# Residual pattern after two-point correction: limits and scaling

## Premises and data

A CMOS sensor is lit uniformly for a fixed integration time, so the flux is measured by the mean number $x$ of electrons collected per pixel, with $0\le x\le X$. The nominal sense-node swing is $v=qx/C$, where $q$ is the elementary charge and $C$ the nominal capacitance. The frame-averaged source-follower output of pixel $i$ is taken to be $V_i=V_{0i}+G_iv+K_iv^2$, with coefficients constant in time. A bar or angle brackets denote an average over the array, and $s$ denotes a standard deviation over it. Division by $\bar Gq/C$ expresses the output in electrons:

$$y_i=o_i+a_ix+b_ix^2,\qquad a_i=\frac{G_i}{\bar G},\qquad b_i=\frac{qK_i}{\bar GC}.\tag{1}$$

Thus $\bar a=1$. Unless stated otherwise, $a$ and $b$ are independent, bounded and distributed symmetrically about their means. Calibration takes place at $x_1<x_2$, and we write

$$\Delta=x_2-x_1,\qquad S=x_1+x_2,\qquad x_m=S/2.$$

The chord slope $a_i+b_iS$ is assumed to have a positive lower bound. Shot noise is left out until Question 6.

All numbers belong to a model sensor with the following assumed parameters, and with uniform distributions of $a$ and $b$.

| Assumed parameter | Value |
|---|---|
| Capacitance $C$ | 1.6 fF |
| Signal range $X$ | 10000 electrons |
| Mean curvature $\bar K/\bar G$ | −0.03 V⁻¹ |
| Curvature scatter $s_K/\bar G$ | 0.005 V⁻¹ |
| Gain scatter $s_a$ | 0.01 |

The calibration levels are $x_1$ = 1000 and $x_2$ = 9000 electrons. Equation (1) gives $\bar b$ = −3.00 × 10⁻⁶ and $s_b$ = 5.01 × 10⁻⁷ per electron.

## Question 1. Find the pattern left by the correction

**Solution.** The correction is the linear map that sends the two calibration outputs of a pixel to $x_1$ and $x_2$:

$$\hat x_i=x_1+\Delta\,\frac{y_i(x)-y_i(x_1)}{y_i(x_2)-y_i(x_1)}.$$

The offset cancels. The numerator is $(x-x_1)[a_i+b_i(x+x_1)]$ and the denominator is $\Delta(a_i+b_iS)$. Subtracting $x$ leaves

$$\hat x_i-x=\kappa_i\,(x-x_1)(x-x_2),\qquad \kappa_i=\frac{b_i}{a_i+b_iS}.\tag{2}$$

The error is a pixel factor times a signal factor. The residual pattern $\sigma$, defined as the standard deviation of $\hat x_i$ over the array, is therefore

$$\sigma(x)=s_\kappa\,|(x-x_1)(x-x_2)|.\tag{3}$$

No expansion has been made. The pattern vanishes at both calibration points, and the deviation of each pixel from the array mean changes sign on passing through either of them.

A pixel with the mean coefficients has $\kappa_0=\bar b/(1+\bar bS)$. Its error at $x_m$ is $-\kappa_0\Delta^2/4$, here 49.6 electrons. An error shared by all pixels does not contribute to $\sigma$.

## Question 2. Reduce the problem by dimensional analysis

**Solution.** Treat the electron as the unit of signal. Then $\sigma$, $x$, $x_1$ and $x_2$ have the dimension of signal, $\bar b$ and $s_b$ have its inverse, and $s_a$ has none. Seven quantities and one dimension give six groups. For fixed shapes of the distributions we choose $\sigma/(s_b\Delta^2)$, $\Delta/S$, $s_a$ and

$$\xi=\frac{x-x_1}{\Delta},\qquad \epsilon=s_bS,\qquad \mu=\bar bS.$$

Write $a=1+s_au$ and $b=\bar b+s_bt$, where $u$ and $t$ have zero mean and unit variance. Putting $\kappa-\kappa_0$ over a common denominator gives

$$\kappa-\kappa_0=\frac{b-\bar ba}{(1+\mu)(a+bS)}=s_b\,\frac{t-ru}{(1+\mu)(1+\mu+w)},\tag{4}$$

with

$$w=s_au+\epsilon t,\qquad r=\frac{\bar bs_a}{s_b}=\frac{\mu s_a}{\epsilon}.$$

Hence $\Phi=s_\kappa/s_b$ is a function of $s_a$, $\epsilon$ and $\mu$, and

$$\frac{\sigma}{s_b\Delta^2}=|\xi(1-\xi)|\;\Phi(s_a,\epsilon,\mu).\tag{5}$$

The group $\Delta/S$, which dimensional analysis allows, drops out. The combination $r$ compares two sources of scatter in $\kappa$: unequal gains acting on the mean curvature, and unequal curvatures.

## Question 3. Find the regimes in the signal and the best calibration levels

**Solution.** With $d=x-x_m$, equation (3) reads $\sigma=s_\kappa|d^2-\Delta^2/4|$.

**Between the calibration points** the pattern peaks at $d=0$:

$$\sigma_{\rm pk}=s_\kappa\Delta^2/4.\tag{6}$$

Halving the span at fixed $x_m$ divides the peak by four.

**Outside them,** at a distance $\ell$ from the nearer point, $\sigma=s_\kappa\ell(\Delta+\ell)$. For $\ell\ll\Delta$ the growth is linear, $s_\kappa\Delta\ell$, with relative correction $\ell/\Delta$. For $\ell\gg\Delta$ it is quadratic, $s_\kappa\ell^2$, with relative correction $\Delta/\ell$. The crossover lies at $\ell=\Delta$. The pattern regains the height of the interior peak where $d^2-\Delta^2/4=\Delta^2/4$, that is at $\ell=(\sqrt2-1)\Delta/2$.

**Relative to the signal,**

$$\frac{\sigma}{x}=s_\kappa\left|S-x-\frac{x_1x_2}{x}\right|.$$

For $x_1>0$ the interior maximum lies at the geometric mean $\sqrt{x_1x_2}$ and equals $s_\kappa(\sqrt{x_2}-\sqrt{x_1})^2$. Towards darkness $\sigma$ tends to $s_\kappa x_1x_2$, so $\sigma/x$ diverges as $1/x$. With a dark calibration point, $x_1=0$, the ratio tends instead to $s_\kappa x_2$.

**Best levels.** Hold $s_\kappa$ fixed, as it is among placements of equal $S$ or in the limit $\Phi\to1$. The polynomial $p(x)=(x-x_1)(x-x_2)$ satisfies

$$p(0)-2p(X/2)+p(X)=X^2/2,$$

so the largest $|p|$ on the range is at least $X^2/8$. The bound is reached when $p(0)=p(X)=-p(X/2)=X^2/8$, which gives

$$x_{1,2}=\frac X2\left(1\mp\frac1{\sqrt2}\right),\qquad \sigma_{\max}=\frac{s_\kappa X^2}{8}.\tag{7}$$

This is half the peak obtained by calibrating at $0$ and $X$.

## Question 4. Find the regimes of the two scatters at zero mean curvature

**Solution.** For $\mu=r=0$, equation (4) becomes $\kappa/s_b=t/(1+w)$.

**Small scatter.** Expand in $w$ and let $k=\langle t^4\rangle$. Odd moments vanish by symmetry. Through second order,

$$\frac{\langle\kappa\rangle}{s_b}=-\epsilon,\qquad \frac{\langle\kappa^2\rangle}{s_b^2}=\langle t^2(1-2w+3w^2)\rangle=1+3s_a^2+3k\epsilon^2.$$

Subtracting the squared mean and taking the root gives

$$\Phi=1+\tfrac32s_a^2+\tfrac12(3k-1)\epsilon^2+\dots\tag{8}$$

For a uniform distribution $k=9/5$, and the coefficient of $\epsilon^2$ is $11/5$. The large-scatter results below are for uniform distributions, in which $u$ and $t$ lie between $-\sqrt3$ and $\sqrt3$. For each group we define the crossover as the value at which that group alone doubles the variance, $\Phi^2=2$.

**Large gain scatter, $\epsilon\to0$.** Now $\kappa/s_b=t/a$ has zero mean, and

$$\Phi^2=\langle a^{-2}\rangle=\frac1{1-3s_a^2}.$$

The crossover is $s_a=1/\sqrt6$. As the smallest chord slope $\delta=1-\sqrt3s_a$ tends to zero,

$$\Phi=(2\delta)^{-1/2}\left(1+\delta/4+\dots\right).$$

**Large curvature scatter, $s_a=0$.** Here $\kappa S=1-1/(1+\epsilon t)$. With $h=\sqrt3\epsilon$, the mean of $1/(1+\epsilon t)$ is $\operatorname{artanh}(h)/h$ and its mean square is $1/(1-h^2)$. Therefore

$$\epsilon^2\Phi^2=\frac1{1-h^2}-\left(\frac{\operatorname{artanh}h}{h}\right)^2.\tag{9}$$

Solving $\Phi^2=2$ numerically gives $\epsilon$ = 0.357. As $\delta=1-h$ tends to zero,

$$\epsilon^2\Phi^2=\frac1{2\delta}-\frac14\ln^2\frac2\delta+O(1).$$

Both divergences arise because the correction divides by a chord slope that approaches zero in some pixels.

## Question 5. Include the mean curvature and state the limiting law

**Solution.** For $s_a,\epsilon\ll1+\mu$, drop $w$ from the denominator of (4). The variance of $t-ru$ is $1+r^2$, so

$$\Phi=\frac{\sqrt{1+r^2}}{(1+\mu)^2}.\tag{10}$$

**Regimes of $r$.** For $|r|\ll1$ the numerator is $1+r^2/2+\dots$, and curvature scatter sets the pattern. For $|r|\gg1$,

$$s_\kappa=\frac{|\bar b|s_a}{(1+\mu)^2}\left(1+\frac1{2r^2}+\dots\right),$$

so a pattern survives even if all pixels have the same $b$. The crossover is $|r|=1$, or $s_a=s_b/|\bar b|$, which is 0.167 in the model.

**Regimes of $\mu$ at fixed $r$.** For $|\mu|\ll1$ the factor $(1+\mu)^{-2}$ is $1-2\mu+3\mu^2-\dots$. A compressive response, $\mu<0$, raises the pattern. It doubles the variance at $\mu=2^{-1/4}-1$, and the factor grows without bound as $\mu\to-1$, provided that the scatters remain small against $1+\mu$. An expansive response lowers the pattern, and for $\mu\gg1$ the factor is $\mu^{-2}(1-2/\mu+\dots)$.

**Correlated coefficients.** If independence is replaced by $b_i=\bar ba_i$, the numerator $b-\bar ba$ in (4) vanishes. Pixels that differ by an offset and an overall scale factor leave no pattern, although $s_b$ is not zero.

**Limiting law.** Return to independent coefficients and let $s_a$, $\epsilon$, $|\mu|$ and $|r|$ all be small. In the variance of (4), mixed terms first appear at third order in these four quantities. Equations (8) and (10) therefore combine to

$$\Phi=1-2\mu+3\mu^2+\tfrac12r^2+\tfrac32s_a^2+\tfrac12(3k-1)\epsilon^2+\dots\tag{11}$$

At leading order,

$$\boxed{\sigma=s_b\,|(x-x_1)(x-x_2)|,\qquad \sigma_{\rm pk}=\frac{s_b(x_2-x_1)^2}{4}}\tag{12}$$

For the model sensor the four groups are as follows.

| Group | Value | Leading term in $\Phi-1$ | Crossover |
|---|---|---|---|
| $\mu$ | −0.0300 | 0.0601 | −0.159 |
| $r$ | −0.0600 | 0.00180 | ±1 |
| $s_a$ | 0.01 | 1.50 × 10⁻⁴ | 0.408 |
| $\epsilon$ | 0.00501 | 5.51 × 10⁻⁵ | 0.357 |

Each group is smaller in magnitude than its crossover, and the mean curvature supplies the largest correction. Equation (10) gives $\Phi$ = 1.0648, and the series (11) gives 1.0648. Numerical averaging of the corrected signal over both distributions gives 1.0651. The remaining numbers use (10).

The limiting law (12) predicts a peak of 8.01 electrons. With the factor $\Phi$ it becomes 8.53 electrons, or 0.854 mV at the sense node. The interior maximum of $\sigma/x$ is 0.213 %, at 3000 electrons. Moving the calibration to the levels (7), 1464 and 8536 electrons, leaves $S$ unchanged and lowers the largest pattern on the range to 6.66 electrons.

The pattern forms an arch between the two calibration points and rises again outside them, as the plot of (3) against the signal shows for three placements with the same $S$ = 10000 electrons and hence the same $s_\kappa$. For the model levels, 1000 and 9000 electrons, the limiting law (12) has the same shape and lies lower by the factor $\Phi$ = 1.065. The best levels (7) make the arch and both ends of the range equally high, at half the peak of 13.3 electrons left by calibrating at $0$ and $X$.

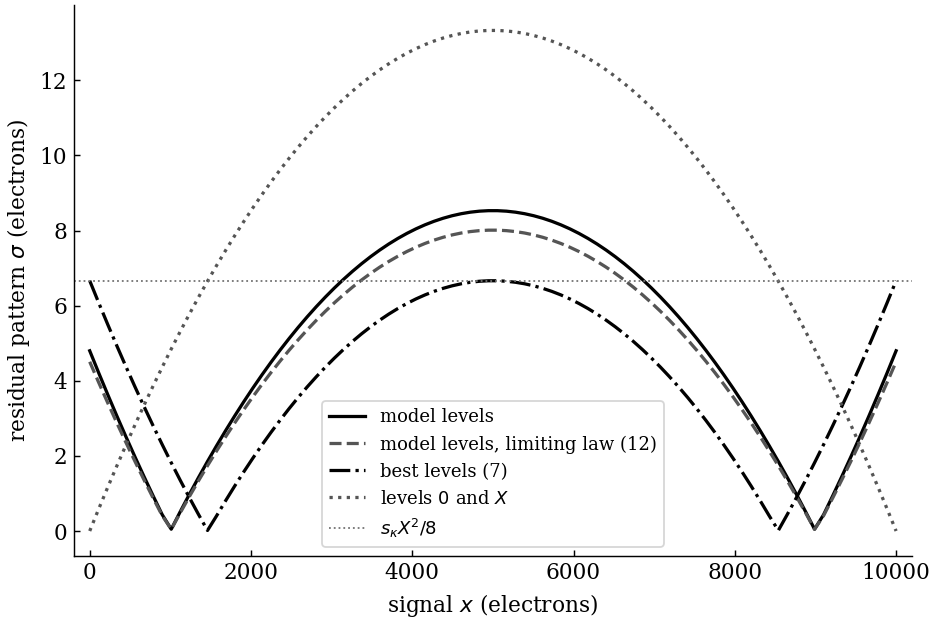

## Question 6. Locate the crossovers with shot noise

**Solution.** Let the electron counts be Poisson distributed and independent between pixels and frames, with no read noise. Treat the noise at lowest order in $|b_i|X/a_i$, where the response is linear. An image averaged over $N$ frames then has noise variance $x/N$.

Calibration images averaged over $M$ frames carry errors $\eta_1$ and $\eta_2$, of variances $x_1/M$ and $x_2/M$. The correction turns a signal $x$ into

$$x_1+\Delta\,\frac{x-x_1-\eta_1}{\Delta+\eta_2-\eta_1}.$$

For $\Delta^2\gg S/M$ the first-order error is $-(1-\xi)\eta_1-\xi\eta_2$. It is frozen into every corrected image. With $\xi=1/2+d/\Delta$, its variance is

$$\sigma_{\rm cal}^2=\frac{(1-\xi)^2x_1+\xi^2x_2}{M}=\frac1M\left(\frac{x_m}{2}+d+\frac{2x_md^2}{\Delta^2}\right).\tag{13}$$

For $x_1>0$ this term fills both zeros of (3). For $M$ = 1000 frames the contributions, in electrons, are:

| $x$ | Curvature pattern $\sigma$ | $\sigma_{\rm cal}$ | Single-frame noise $\sqrt x$ |
|---|---|---|---|
| 0 | 4.80 | 1.19 | 0 |
| 1000 | 0 | 1 | 31.6 |
| 5000 | 8.53 | 1.58 | 70.7 |
| 9000 | 0 | 3 | 94.9 |
| 10000 | 4.80 | 3.38 | 100 |

**Number of frames.** The three contributions are uncorrelated, so their variances add. At $x_m$,

$$\sigma_{\rm tot}^2=\sigma_{\rm pk}^2\left(1+\frac{N_*}{N}+\frac{N_*}{2M}\right),\qquad N_*=\frac{16x_m}{s_\kappa^2\Delta^4}.\tag{14}$$

Take $M\to\infty$. For $N\ll N_*$ the total is $\sqrt{x_m/N}\,[1+N/(2N_*)+\dots]$ and falls with averaging. For $N\gg N_*$ it levels off as $\sigma_{\rm pk}[1+N_*/(2N)+\dots]$. In the model the crossover is $N_*$ = 68.7. For finite $M$, the calibration noise at $x_m$ lies below the curvature pattern when $M$ exceeds $N_*/2$ = 34.4.

**Capacitance.** Change $C$ while keeping the calibration voltages and the distributions of $G$ and $K$ fixed. Then $x_m$ and $\Delta$ scale as $C$, while $\bar b$ and $s_b$ scale as $1/C$, so $\Phi$ is unchanged. It follows that $\sigma_{\rm pk}\propto C$ and $N_*\propto1/C$. The peak pattern equals the shot noise of a single frame at a capacitance of 110 fF.

**Narrow span.** Reduce $\Delta$ at fixed $x_m$ and $d$, still keeping $\Delta^2\gg S/M$. For $\Delta\ll|d|$,

$$\sigma=s_\kappa d^2\left(1-\frac{\Delta^2}{4d^2}\right),\qquad \sigma_{\rm cal}=\frac{|d|}{\Delta}\sqrt{\frac{2x_m}{M}}\left[1+\frac{(x_m+2d)\Delta^2}{8x_md^2}+\dots\right].$$

The curvature pattern saturates, while the calibration noise grows as $1/\Delta$. Equating the two and iterating once gives, for $\Delta_0\ll|d|$,

$$\Delta_*=\Delta_0\left[1+\frac{(3x_m+2d)\Delta_0^2}{8x_md^2}+\dots\right],\qquad \Delta_0=\frac{\sqrt{2x_m/M}}{s_\kappa|d|}.$$

At $x=X$ in the model, $\Delta_0$ = 1186 electrons and the corrected value is 1228 electrons. Solving $\sigma=\sigma_{\rm cal}$ numerically with (3) and (13) gives 1232 electrons. For spans below $\Delta_*$ the frozen calibration noise exceeds the curvature pattern at full signal.